\section*{Decay and revival of a transmon in a long multimode resonator}

\subsection*{Problem}

An aluminium transmon is coupled to one end of a niobium transmission-line resonator that is open at both ends. We treat a model of this device. Its four parameters are assumed values, and the results belong to the model.

\begin{center}
\begin{tabular}{ll}
Resonator length & $L = 1.5$ m \\
Phase velocity on the line & $c_p = 0.12$ m/ns \\
Transition frequency of the transmon & $f_q = 6.01$ GHz \\
Coupling to each mode & $v/h = 15$ MHz
\end{tabular}
\end{center}

The model rests on four premises, which set the range of validity of everything below.
\begin{enumerate}
\item The transmon is a two-level system. The coupling has the rotating-wave form: it moves one excitation between the transmon and a mode, and so conserves the number of excitations.
\item The line has no dispersion, and the system has no loss or dephasing.
\item Every mode couples to the transmon with the same real matrix element $v>0$.
\item The ladder of modes is continued without end in both directions. A sum over modes means the limit $M\to\infty$ of the sum over $-M\le n\le M$, with $n$ counted from the mode nearest to $f_q$.
\end{enumerate}
At $t=0$ the transmon is excited and the resonator is empty. Let $P(t)$ be the probability of finding the transmon excited at time $t$.

\begin{enumerate}
\item[(a)] Write down the Hamiltonian. Find the mode spacing and the round-trip time $T$.
\item[(b)] Derive the equation for the energy eigenvalues and the weight of the excited transmon in each eigenstate. Evaluate six eigenvalues around the transmon level and their weights.
\item[(c)] Solve for the time evolution. Find the lifetime for $0<t<T$ and the value of $P(T)$.
\item[(d)] Find the time and height of the revival between $T$ and $2T$. Repeat with the transmon tuned onto a mode, and midway between two modes.
\item[(e)] Compute $P$ at $T/2$, $3T/2$ and $5T/2$, and check the values against the spectrum of part (b).
\end{enumerate}

\subsection*{Solution}

\subsubsection*{(a) Hamiltonian and scales}

Both open ends are voltage antinodes, so the line holds a whole number $j$ of half wavelengths. The mode frequencies are $f_j=j\,\Delta f$, with
\begin{equation}
\Delta f=\frac{c_p}{2L}=\frac{0.12\ \mathrm{m/ns}}{2\times 1.5\ \mathrm{m}}=40\ \mathrm{MHz}.
\end{equation}
Since $f_q/\Delta f=150.25$, the nearest mode has $j_0=150$ and lies at 6 GHz. We label the modes by $n=j-j_0$ and measure energies from $hf_{j_0}$.

By premise 1 the state stays in the space spanned by $|e\rangle$ (transmon excited, resonator empty) and the states $|n\rangle$ (transmon in its ground state, one photon in mode $n$). In this space the Hamiltonian is that of the Bixon--Jortner model,
\begin{equation}
H=E_0|e\rangle\langle e|+\sum_n n\varepsilon\,|n\rangle\langle n|+v\sum_n\bigl(|n\rangle\langle e|+|e\rangle\langle n|\bigr),
\label{eq:H}
\end{equation}
with level spacing $\varepsilon=h\,\Delta f$ and $E_0=h(f_q-f_{j_0})$. Here $E_0/h=10$ MHz, so the transmon level lies a quarter of a spacing above the mode $n=0$.

The spacing defines the time
\begin{equation}
T=\frac{2\pi\hbar}{\varepsilon}=\frac{1}{\Delta f}=\frac{2L}{c_p}=25\ \mathrm{ns},
\end{equation}
in which a signal runs to the far end of the line and back. We also define an energy $\Gamma$ and a rate $\gamma$,
\begin{equation}
\Gamma=\frac{2\pi v^2}{\varepsilon},\qquad \gamma=\frac{\Gamma}{\hbar},
\end{equation}
whose meaning follows in part (c). Energies are quoted as frequencies $E/h$, so that
\begin{equation}
\frac{\Gamma}{h}=\frac{2\pi\,(15\ \mathrm{MHz})^2}{40\ \mathrm{MHz}}=35.3\ \mathrm{MHz}.
\end{equation}

\subsubsection*{(b) Spectrum and weights}

For an eigenstate $\alpha|e\rangle+\sum_n\beta_n|n\rangle$ of energy $E$, Eq.~\eqref{eq:H} gives
\begin{equation}
(E-E_0)\,\alpha=v\sum_n\beta_n,\qquad (E-n\varepsilon)\,\beta_n=v\alpha .
\label{eq:stat}
\end{equation}
No eigenvalue coincides with a mode energy. If $E=n\varepsilon$, the second equation forces $\alpha=0$ and makes the amplitudes of all other modes vanish, and the first then gives $\beta_n=0$. We may therefore divide and write $\beta_n=v\alpha/(E-n\varepsilon)$, with $\alpha\neq0$.

The partial-fraction expansion of the cotangent and its derivative with respect to $E$ read
\begin{equation}
\sum_n\frac{1}{E-n\varepsilon}=\frac{\pi}{\varepsilon}\cot\frac{\pi E}{\varepsilon},\qquad
\sum_n\frac{1}{(E-n\varepsilon)^2}=\frac{\pi^2}{\varepsilon^2}\left(1+\cot^2\frac{\pi E}{\varepsilon}\right).
\label{eq:sums}
\end{equation}
They hold for complex $E$ away from the poles, with the symmetric summation of premise 4. Inserting $\beta_n$ into the first of Eqs.~\eqref{eq:stat} gives the eigenvalue equation
\begin{equation}
E-E_0=\frac{\pi v^2}{\varepsilon}\cot\frac{\pi E}{\varepsilon}=\frac{\Gamma}{2}\cot\frac{\pi E}{\varepsilon}.
\label{eq:eig}
\end{equation}
Between two neighbouring mode energies the right side falls monotonically from $+\infty$ to $-\infty$, while the left side rises. Each interval $k\varepsilon<E<(k+1)\varepsilon$ thus contains one eigenvalue, which we call $E_k$. Inverting the cotangent on this interval gives the form used for the numerical solution,
\begin{equation}
y_k=k+\frac12-\frac1\pi\arctan\frac{y_k-\eta}{\kappa},
\label{eq:roots}
\end{equation}
where $y_k=E_k/\varepsilon$, $\eta=E_0/\varepsilon=1/4$ and $\kappa=\Gamma/2\varepsilon=0.442$. To keep the eigenvalues apart from the bare level $E_0$, we write them as $\varepsilon y_k$ from here on.

The weight of the excited transmon in eigenstate $k$ is $w_k=|\alpha|^2$. Normalisation requires $|\alpha|^2+\sum_n|\beta_n|^2=1$. We use the second sum in Eq.~\eqref{eq:sums} and eliminate the cotangent with Eq.~\eqref{eq:eig}:
\begin{equation}
\frac{1}{w_k}=1+\frac{\pi^2v^2}{\varepsilon^2}\left(1+\cot^2\pi y_k\right)
=1+\frac{\pi^2v^2}{\varepsilon^2}+\frac{(\varepsilon y_k-E_0)^2}{v^2}.
\end{equation}
Since $\pi v^2/\varepsilon=\Gamma/2$, this is
\begin{equation}
w_k=\frac{v^2}{(\varepsilon y_k-E_0)^2+v^2+\Gamma^2/4}.
\label{eq:w}
\end{equation}
Equations \eqref{eq:roots} and \eqref{eq:w} give the following values.

\begin{center}
\begin{tabular}{rrr}
$k$ & $\varepsilon y_k/h$ (MHz) & $w_k$ \\ \hline
$-3$ & $-82.4$ & $0.025$ \\
$-2$ & $-44.0$ & $0.065$ \\
$-1$ & $-9.4$ & $0.246$ \\
$0$ & $15.9$ & $0.393$ \\
$1$ & $45.8$ & $0.124$ \\
$2$ & $83.0$ & $0.038$
\end{tabular}
\end{center}

These six states carry a total weight of 0.891, and none of them carries as much as half. The weights lie on a Lorentzian centred at $E_0$ with half-width $\sqrt{v^2+\Gamma^2/4}$. In frequency units this half-width is 23.2 MHz, larger than $\Gamma/2h=17.7$ MHz.

\subsubsection*{(c) Time evolution and exponential decay}

Write the state as $a(t)|e\rangle+\sum_n b_n(t)|n\rangle$, so that $P=|a|^2$. The Schr\"odinger equation is
\begin{equation}
i\hbar\,\dot a=E_0a+v\sum_n b_n,\qquad i\hbar\,\dot b_n=n\varepsilon\,b_n+va,
\end{equation}
with $a(0)=1$ and $b_n(0)=0$. Take the Laplace transform $A(s)=\int_0^\infty a(t)\,e^{-st}\,dt$ for $\mathrm{Re}\,s>0$, and define $B_n(s)$ in the same way. The second equation gives $B_n=vA/(i\hbar s-n\varepsilon)$, and the first becomes
\begin{equation}
i\hbar\,(sA-1)=E_0A+v^2A\sum_n\frac{1}{i\hbar s-n\varepsilon}.
\end{equation}
By Eq.~\eqref{eq:sums} at $E=i\hbar s$, the sum equals $-i(\pi/\varepsilon)\coth(sT/2)$. Hence
\begin{equation}
A(s)=\frac{1}{s+iE_0/\hbar+(\gamma/2)\coth(sT/2)}.
\label{eq:A}
\end{equation}
Introduce the abbreviations
\begin{equation}
\lambda=\frac{iE_0+\Gamma/2}{\hbar},\qquad p=s+\lambda,\qquad x=e^{-sT}.
\end{equation}
Because $\coth(sT/2)=1+2x/(1-x)$, Eq.~\eqref{eq:A} becomes
\begin{equation}
A=\frac{1}{p+\gamma x/(1-x)}
=\frac1p-\frac{\gamma}{p^2}\sum_{m=1}^{\infty}\left(1-\frac{\gamma}{p}\right)^{m-1}x^m .
\label{eq:series}
\end{equation}
The geometric series converges, since $\mathrm{Re}\,s>0$ implies both $|x|<1$ and $|p-\gamma|<|p|$.

Let $\Theta$ be the unit step function and $\tau_m=t-mT$. The function $x^m/p^{l+1}$ is the transform of $\Theta(\tau_m)\,\tau_m^l\,e^{-\lambda\tau_m}/l!$. Expanding the bracket in Eq.~\eqref{eq:series} by the binomial theorem and inverting term by term gives
\begin{equation}
a(t)=e^{-\lambda t}+\sum_{m=1}^{\infty}\Theta(\tau_m)\,Q_m(\gamma\tau_m)\,e^{-\lambda\tau_m},
\qquad
Q_m(u)=\sum_{l=1}^{m}\binom{m-1}{l-1}\frac{(-u)^l}{l!}.
\label{eq:a}
\end{equation}
The term $m$ is an echo that starts after $m$ round trips, so at any finite time the sum has finitely many terms. The first two polynomials are $Q_1=-u$ and $Q_2=-u+u^2/2$.

Before the first round trip is complete no echo contributes, and
\begin{equation}
P(t)=e^{-\gamma t},\qquad 0\le t\le T .
\label{eq:decay}
\end{equation}
No expansion in $v$ was made, so this law holds for every coupling strength and every $E_0$. Its rate equals the golden-rule expression $(2\pi/\hbar)v^2\rho$ with the density of states $\rho=1/\varepsilon$. The decay width is therefore $\Gamma$, which differs from the full width of the Lorentzian in Eq.~\eqref{eq:w}. With our data,
\begin{equation}
\gamma=2\pi\times 35.3\ \mathrm{MHz}=0.222\ \mathrm{ns}^{-1},\qquad
\frac1\gamma=4.50\ \mathrm{ns}.
\end{equation}
One round trip lasts $\gamma T=(2\pi v/\varepsilon)^2=5.55$ lifetimes. At its end $P(T)=0.388\,\%$, and the rest of the probability is in the resonator.

Here $\Gamma/\varepsilon=0.884$: the decay is exponential although its width is smaller than the mode spacing. To see why, write the first equality in Eq.~\eqref{eq:series} as $pA-1=-\gamma A\sum_{m\ge1}x^m$ and transform back:
\begin{equation}
\dot a(t)=-\lambda\,a(t)-\gamma\sum_{m=1}^{\infty}\Theta(t-mT)\,a(t-mT).
\label{eq:delay}
\end{equation}
At fixed $\gamma$ the mode spacing enters this equation through the delays $mT$. The delayed terms vanish until the emitted signal has come back from the far end.

\subsubsection*{(d) The first revival}

For $T<t<2T$ the amplitude gains the first echo:
\begin{equation}
a(t)=e^{-(iE_0+\Gamma/2)t/\hbar}-\frac{\Gamma}{\hbar}\,(t-T)\,e^{-(iE_0+\Gamma/2)(t-T)/\hbar}.
\label{eq:echo}
\end{equation}
The amplitude is continuous at $t=T$, and its slope jumps there by $-\gamma$. Define
\begin{equation}
u=\gamma(t-T),\qquad r=e^{-\gamma T/2}=0.0623,\qquad \varphi=\frac{E_0T}{\hbar}=2\pi\eta ,
\end{equation}
so that $\varphi$ is the phase that the detuning from mode $n=0$ accumulates in one round trip. Then $a=e^{-\lambda(t-T)}\,(re^{-i\varphi}-u)$ and
\begin{equation}
P=e^{-u}\left(u^2-2ru\cos\varphi+r^2\right).
\label{eq:P}
\end{equation}
The middle term is the interference between the echo and the remainder of the initial decay. Differentiation gives
\begin{equation}
\frac{dP}{du}=-e^{-u}\left[(u-1-r\cos\varphi)^2-S^2\right],\qquad S=\sqrt{1-r^2\sin^2\varphi}.
\end{equation}
The derivative is positive between its two zeros and negative outside them, so the larger zero is a maximum. At a stationary point the bracket in Eq.~\eqref{eq:P} equals its own derivative, $2(u-r\cos\varphi)$. The revival peak therefore has
\begin{equation}
u_*=1+r\cos\varphi+S,\qquad t_*=T+\frac{u_*}{\gamma},\qquad P_*=2(1+S)\,e^{-u_*},
\label{eq:peak}
\end{equation}
provided that $u_*<\gamma T$, which places it before $2T$.

For the given tuning $\varphi=\pi/2$, and
\begin{equation}
t_*=25\ \mathrm{ns}+2.00\times 4.50\ \mathrm{ns}=34.0\ \mathrm{ns},\qquad P_*=0.542.
\end{equation}
Retuning the transmon at fixed $v$ changes $\varphi$ and leaves $\gamma$, $T$ and $r$ as they are. All three tunings satisfy $u_*<\gamma T$.

\begin{center}
\begin{tabular}{lccccc}
Tuning & $f_q$ (GHz) & $\varphi$ & $u_*$ & $t_*$ (ns) & $P_*$ \\ \hline
On a mode & 6 & $0$ & 2.06 & 34.3 & 0.509 \\
As given & 6.01 & $\pi/2$ & 2.00 & 34.0 & 0.542 \\
Midway & 6.02 & $\pi$ & 1.94 & 33.7 & 0.576
\end{tabular}
\end{center}

On a mode the two terms of Eq.~\eqref{eq:echo} have opposite signs and the peak is lowered. Midway between modes they have the same sign and the peak is raised. In the limit $\gamma T\to\infty$ we have $r\to0$, and the dependence on tuning disappears: the peak comes $2/\gamma$ after the round trip and has the height $4e^{-2}=0.541$.

\subsubsection*{(e) Later times and the check against the spectrum}

For $2T<t<3T$, Eq.~\eqref{eq:a} contains two echoes:
\begin{equation}
a(t)=e^{-\lambda t}-\gamma\tau_1\,e^{-\lambda\tau_1}
+\left(-\gamma\tau_2+\tfrac12\gamma^2\tau_2^2\right)e^{-\lambda\tau_2}.
\label{eq:second}
\end{equation}
Equations \eqref{eq:decay}, \eqref{eq:P} and \eqref{eq:second} give $P$ at the three requested times.

A single exponential decay, common to all three tunings of part (d), lasts until the first echo arrives at $T=25$ ns, as the figure of $P(t)$ over three round trips at $v/h=15$ MHz shows. The curves then separate, and the first revival reaches 0.509 on a mode, 0.542 for the given tuning and 0.576 midway between modes. After $2T$ the second echo interferes with the tail of the first, and the tuning matters more.

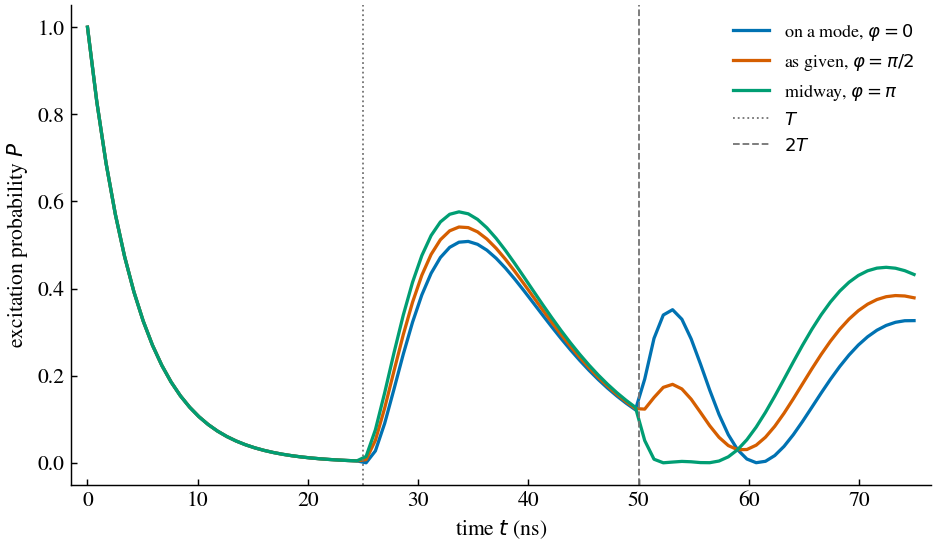

For the check, expand $|e\rangle$ in the orthonormal eigenstates of part (b). Each evolves with its own phase factor, so
\begin{equation}
a(t)=\sum_k w_k\,e^{-2\pi i\,y_k t/T},\qquad \sum_k w_k=1 .
\label{eq:spectral}
\end{equation}
We keep the states with $-40\le k\le 39$, taking $y_k$ from Eq.~\eqref{eq:roots} and $w_k$ from Eq.~\eqref{eq:w}. By the triangle inequality, the omitted states change the amplitude by no more than their total weight, which is 0.0071.

\begin{center}
\begin{tabular}{cccc}
$t/T$ & $t$ (ns) & $P$ from the echo series & $P$ from the truncated Eq.~\eqref{eq:spectral} \\ \hline
$1/2$ & 12.5 & 0.0623 & 0.0623 \\
$3/2$ & 37.5 & 0.4803 & 0.4804 \\
$5/2$ & 62.5 & 0.0885 & 0.0884
\end{tabular}
\end{center}

Before rounding, the two columns agree to one part in a thousand or better at each time. The discrete spectrum of Eq.~\eqref{eq:eig}, with the weights of Eq.~\eqref{eq:w}, thus reproduces the values in the exponential decay, in the first revival and after the second round trip.